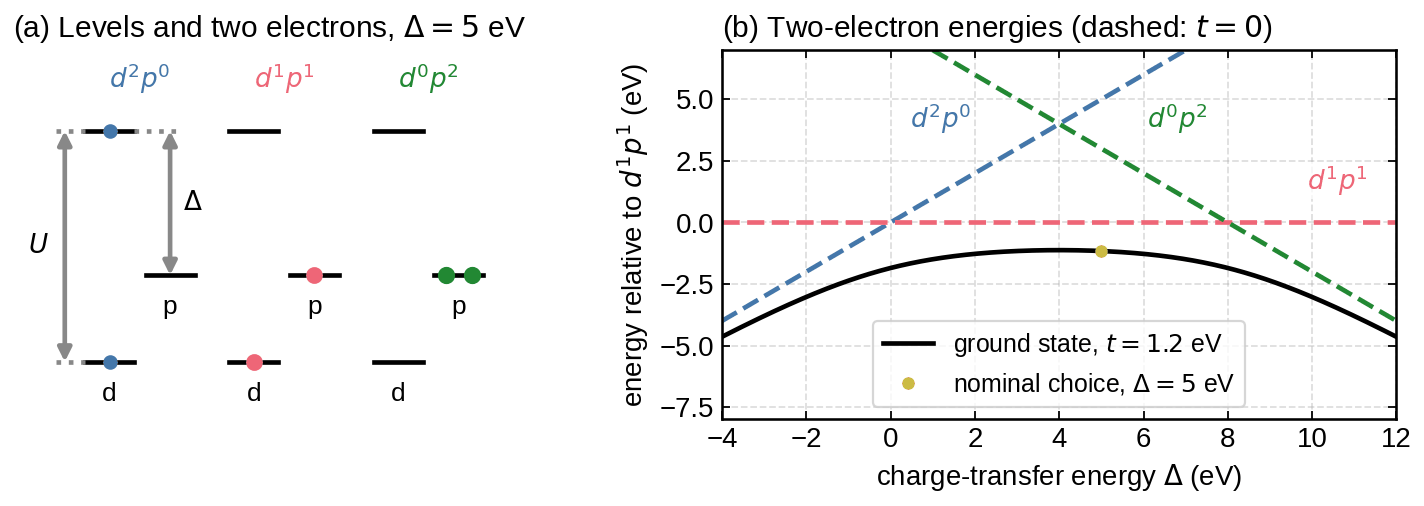

Two electrons share one d and one p orbital. Three configurations compete, and panel (b) shows their energies without hopping (dashed) and the exact ground state with hopping $t=1.2$ eV (black). The parameters are round model values, not those of a particular material. $\Delta$ is the cost of moving the p electron onto a singly occupied d orbital, and $U=8$ eV is the d-d repulsion.

Readings from panel (b), good to about 0.1 eV:

| $\Delta$ (eV) | lowest dashed line (eV) | black curve (eV) | gain from hopping (eV) |
|---:|---:|---:|---:|
| −4 | −4.0 | −4.6 | 0.6 |
| 0 | 0.0 | −1.8 | 1.8 |
| 4 | 0.0 | −1.1 | 1.1 |
| 8 | 0.0 | −1.8 | 1.8 |
| 12 | −4.0 | −4.6 | 0.6 |

**Each configuration has its own range.** Blue is lowest on the left, red in the middle and green on the right. Panel (a) explains the borders: $d^1p^1$ wins while the p level lies between the two d levels, so its range is as wide as the arrow $U$.

**The gain has two peaks, though the black curve has one hump.** Hopping helps most where the lowest dashed line changes colour. There two configurations are degenerate, and their coupling $\sqrt2\,t\approx1.7$ eV supplies nearly the whole gain. The small remainder comes from the third configuration, 8 eV higher.

**The slope counts d electrons.** The dashed lines have slopes +1, 0 and −1 for two, one and zero d electrons. The black curve's slope is the weighted mean of these, so it equals $N_d-1$, with $N_d$ the mean d occupancy. Between the first two rows the average slope is $(-1.8+4.6)/4=0.7$, hence $N_d\approx1.7$; between the next two it is about 0.2, hence $N_d\approx1.2$. At the yellow dot the curve has just begun to fall, so $N_d$ is slightly below 1.

**At the summit, $N_d=1$ does not mean pure $d^1p^1$.** A flat curve requires only that $d^2p^0$ and $d^0p^2$ have equal weights. Their combined weight follows from two readings. Let $h$ be the height at which the blue and green lines cross, and $g$ the gain directly below. With equal amplitudes the two configurations act as a single state at $h$, mixed with $d^1p^1$ at zero. The eigenvalues are then $-g$ and $h+g$, and the weight of the upper configuration in the ground state is

$$p=\frac{g}{h+2g}.$$

With $h$ from the plot and $g=1.1$ eV, $p\approx0.18$. Even where $d^1p^1$ is furthest from both rivals, the electrons share an orbital nearly a fifth of the time. The mean occupancy cannot reveal this, but the depth of the black curve does.